Short-pulse recovery of ions in the afterglow

Statement

Let metal ions be created at a constant rate during a sputtering pulse of length T, and let them stay in the ionisation region in front of the target for a mean residence time τ. An ion that leaves the region returns to the target with probability β while the pulse is on, and with probability zero in the afterglow. The fraction of all created ions that return, the effective return probability, is then

β_eff = β [1 − (τ/T)(1 − exp(−T/τ))].   (1)

It rises with T, stays below β, and tends to βT/(2τ) for T ≪ τ. If a sputtered atom is ionised with probability α, the fraction of the sputtered metal that escapes from the target, as atoms or as ions, is

η = 1 − α β_eff.   (2)

Shortening the pulse therefore raises η, provided that α is held constant by holding the peak current constant. If the current changes and α is nevertheless treated as fixed, the inferred β_eff is wrong by the ratio of the true α to the adopted one, and the gain can appear as a loss.

Premises and conventions

P1. The current is rectangular, with peak value I, length T and repetition frequency f. Its average is I_av = ITf. The target voltage and the gas are the same in all runs.

P2. The target emits YI/q metal atoms per unit time during the pulse and none afterwards. Here q is the elementary charge. The constant Y counts all sputtered atoms, including those released by returning metal ions.

P3. A sputtered atom is ionised without delay, with probability

α = 1 − exp(−I/I₀).   (3)

This is the Poisson probability of at least one ionising event when the mean number of events along the atom's path is I/I₀, with I₀ a constant. Atoms that are not ionised escape.

P4. An ion leaves the region with probability dt/τ in a time dt, both during and after the pulse. Its fate is decided when it leaves: it returns with probability β if the pulse is on, and otherwise it escapes. Both τ and β, with 0 < β ≤ 1, are independent of I and T.

P5. The region holds no metal ions when a pulse begins.

P6. A fixed share of the escaping metal, the same for atoms and ions, sticks to the substrate. With P1 and P2 the deposition rate R then obeys

R ∝ I_av η.   (4)

Per sputtered atom, the escaping metal consists of a neutral share n = 1 − α and an ion share η − n.

The model system is a Cr target that deposits a contact layer. Its assumed parameters are τ = 10 µs, β = 0.8 and I₀ = 50 A, so all numerical results belong to the model and are not measured properties of Cr. The reference run A has T = 100 µs, I = 25 A and f = 100 Hz, which gives I_av = 0.25 A. The problem is to find β_eff and the change of R when the pulse is shortened to 25 µs at the peak current of run A. The readings of η and n quoted below are generated from the model.

Wrong attempt: comparison at equal average power

The following reasoning is wrong, and so is its answer.

A run B is made with T = 25 µs. The frequency is left at 100 Hz and the average current at 0.25 A, so that the average power equals that of run A. The readings used are η_A = 0.717, n_A = 0.607 and η_B = 0.562.

W1. The metal that fails to escape is the metal that is ionised and returns, so β_eff = (1 − η)/α.

W2. In run A, α = 1 − n_A = 0.393, and therefore β_eff = 0.720.

W3. Run B has the same target, gas, voltage and average power as run A, so it has the same α = 0.393.

W4. In run B, therefore, β_eff = 0.438/0.393 = 1.11.

W5. The pulse length accounts for the whole difference between the runs, so shortening the pulse at a given peak current multiplies the deposition rate by η_B/η_A = 0.784.

Wrong answer: the shorter pulse raises the return probability from 0.720 to 1.11 and lowers the deposition rate by 21.6 %, so the afterglow recovers nothing.

The symptom

The return probability in W4 exceeds 1: more ions would come back to the target than were created. The same contradiction appears in the escaping flux. If α were unchanged, the neutral share of run B would be n_A, and its ion share would be

η_B − n_A = -0.044,

a negative number of ions.

A reading that the attempt left unused locates the cause. The neutral share n = 1 − α contains neither β nor τ nor T, because the return of ions does not act on atoms that were never ionised. In a comparison at constant α it has to stay constant. It falls from 0.607 in run A to 0.135 in run B, so the ionisation has changed.

The faulty line

The fault is in W3. Equal average power at equal voltage and frequency fixes the charge per pulse, IT, whereas by (3) the ionisation depends on I. Shortening the pulse from 100 µs to 25 µs at fixed IT raises the peak current from 25 A to 100 A. The ionisation probability rises with it, from α_A = 0.393 to α_B = 0.865.

Lines W1 and W2 are correct. Line W4 divides the loss of run B by the ionisation probability of run A, and W5 assigns to the pulse length a change that is caused by pulse length and peak current together.

Mended derivation

Step 1: the ion population. By P1 to P3, ions are created during the pulse at the constant rate G = αYI/q. By P4 and P5 their number N in the region obeys

dN/dt = G − N/τ,   N(0) = 0,

with the solution

N(t) = Gτ [1 − exp(−t/τ)] for 0 ≤ t ≤ T.   (5)

Step 2: the returning ions. Ions leave at the rate N/τ. The number that leave while the pulse is on is

∫ from 0 to T of (N/τ) dt = GT − Gτ [1 − exp(−T/τ)].   (6)

A fraction β of these returns. The remaining N(T) = Gτ [1 − exp(−T/τ)] ions leave in the afterglow, and all of them escape. Multiplying (6) by β and dividing by the number created, GT, gives (1). The rate G cancels, so β_eff does not depend on the peak current.

Step 3: bounds and limits. With x = T/τ, equation (1) can be written as

β_eff = β ∫ from 0 to 1 of [1 − exp(−xu)] du.   (7)

Here uT is the time between the creation of an ion and the end of the pulse, and the integrand is the probability that the ion leaves within that time. For u > 0 the integrand lies between 0 and 1 and rises with x. Hence 0 < β_eff < β, and β_eff rises with T. For z > 0 the inequalities z − z²/2 < 1 − exp(−z) < z hold. Putting z = xu and integrating gives

β (x/2 − x²/6) < β_eff < βx/2.   (8)

Thus β_eff tends to βT/(2τ) for short pulses, and this limiting form is too large by less than βx²/6. For long pulses (1) tends to β.

Step 4: the condition for an empty region. Let the off time be yτ, so that y = (1/f − T)/τ, and drop P5. In the periodic state the population N_T at the end of a pulse satisfies

N_T = N_T exp(−x − y) + Gτ [1 − exp(−x)].

A fraction 1 − exp(−y) of this population leaves before the next pulse. The share of the created ions that leave in the afterglow, which is [1 − exp(−x)]/x under P5, is therefore multiplied by

[1 − exp(−y)]/[1 − exp(−x − y)].

This factor lies between 1 − exp(−y) and 1, so carry-over changes the afterglow share by a fraction smaller than exp(−y). The shortest off time among the runs in this entry has y = 49.5, for which exp(−y) = 3.2 × 10⁻²².

Step 5: the escaping metal. Per sputtered atom, 1 − α escapes as atoms and α(1 − β_eff) as ions. The sum is (2). At constant peak current α is constant, and by step 3 the escape fraction rises as T falls.

Step 6: the correct comparison. Run C has T = 25 µs and keeps I = 25 A. Its frequency is raised to 400 Hz, so that its average current and power also equal those of run A. Equations (1) and (2) give

β_eff = 0.506,   η_C = 0.801,   R_C/R_A = 1.117.

The shorter pulse lowers the return probability from 0.720 to 0.506 and raises the deposition rate by 11.7 %. The neutral share stays at 0.607. The whole gain is in the ion share, which rises from 0.110 to 0.194.

Run B gives the same return probability when it is evaluated with its own neutral share: (1 − η_B)/(1 − n_B) = 0.506. This agreement rests on the premise in P4 that β and τ do not depend on the current.

Size of the error

The attempt computes an apparent return probability β_app = (1 − η)/α_A. Inserting (2) gives

β_app = (α/α_A) β_eff,   (9)

where α belongs to the run being evaluated. At 25 µs the return probability is overstated by the factor α_B/α_A = 2.20. The predicted deposition rate lies 29.8 % below the correct one, and a gain of 11.7 % is reported as a loss of 21.6 %.

Write b_A and b_B for the values of (1) at the pulse lengths of runs A and B. The difference between these runs splits into two terms:

η_B − η_A = α_A (b_A − b_B) − (α_B − α_A) b_B.   (10)

The first term is the afterglow recovery at constant peak current, η_C − η_A = 0.084. The second is the extra loss caused by the higher ionisation, 0.239. The apparent effect has the wrong sign when the second outweighs the first, that is, when α_B/α_A > b_A/b_B. Here these ratios are 2.20 and 1.42.

The table extends both series, all at the average current of run A. In the series with fixed I, the frequency varies as 1/T and α stays at α_A. In the series with fixed IT, the frequency is constant and the peak current varies as 1/T.

T (µs) | β_eff | R/R_A, fixed I | I (A), fixed IT | β_app, fixed IT | R/R_A, fixed IT
100 | 0.720 | 1 | 25 | 0.720 | 1
50 | 0.641 | 1.043 | 50 | 1.030 | 0.830
25 | 0.506 | 1.117 | 100 | 1.113 | 0.784
10 | 0.294 | 1.234 | 250 | 0.743 | 0.987
5 | 0.170 | 1.302 | 500 | 0.433 | 1.157

At fixed peak current the rate rises with every shortening of the pulse. At fixed charge per pulse it lies below that of run A in the three middle rows.

A dip below the rate of run A appears only in the curve for fixed $IT$, which regains that rate just below 10 µs, whereas the curve for fixed $I$ rises steadily as the pulse is shortened. Both show $R/R_A$ against $T$ at an average current of 0.25 A, with τ = 10 µs, β = 0.8 and I₀ = 50 A. The gap between them is the extra loss caused by the higher ionisation, which the attempt assigns to the pulse length.

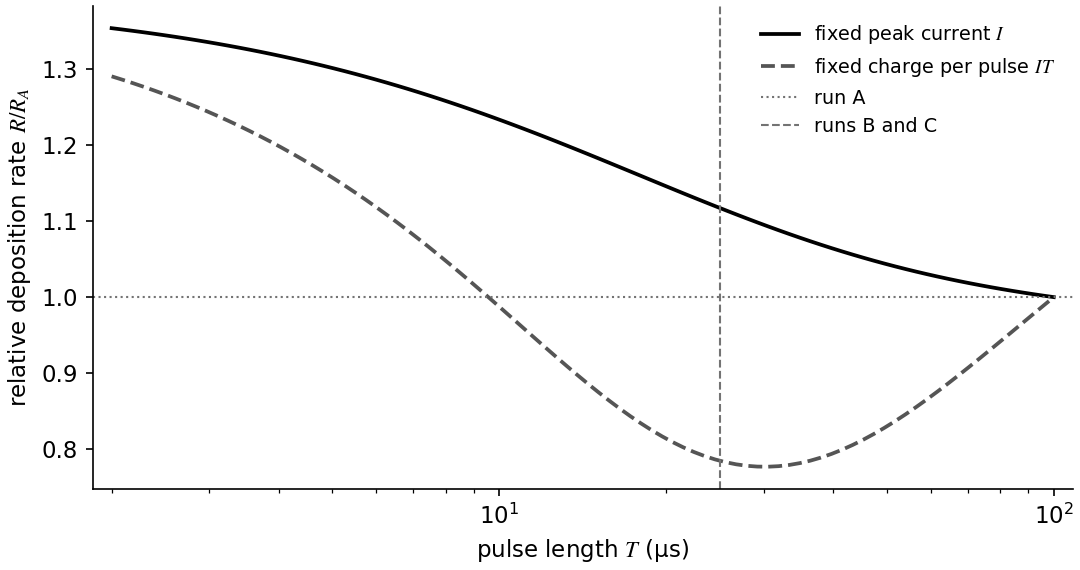

In the last row β_app is below both β and b_A, and the rate has risen, so the result looks admissible. It is still wrong: the gain appears as 15.7 % instead of 30.2 %. Solving (1) for the residence time with this β_app and the correct β gives 2.73 µs instead of 10 µs. The neutral share exposes the error in this row too, since it has fallen from 0.607 to 4.5 × 10⁻⁵.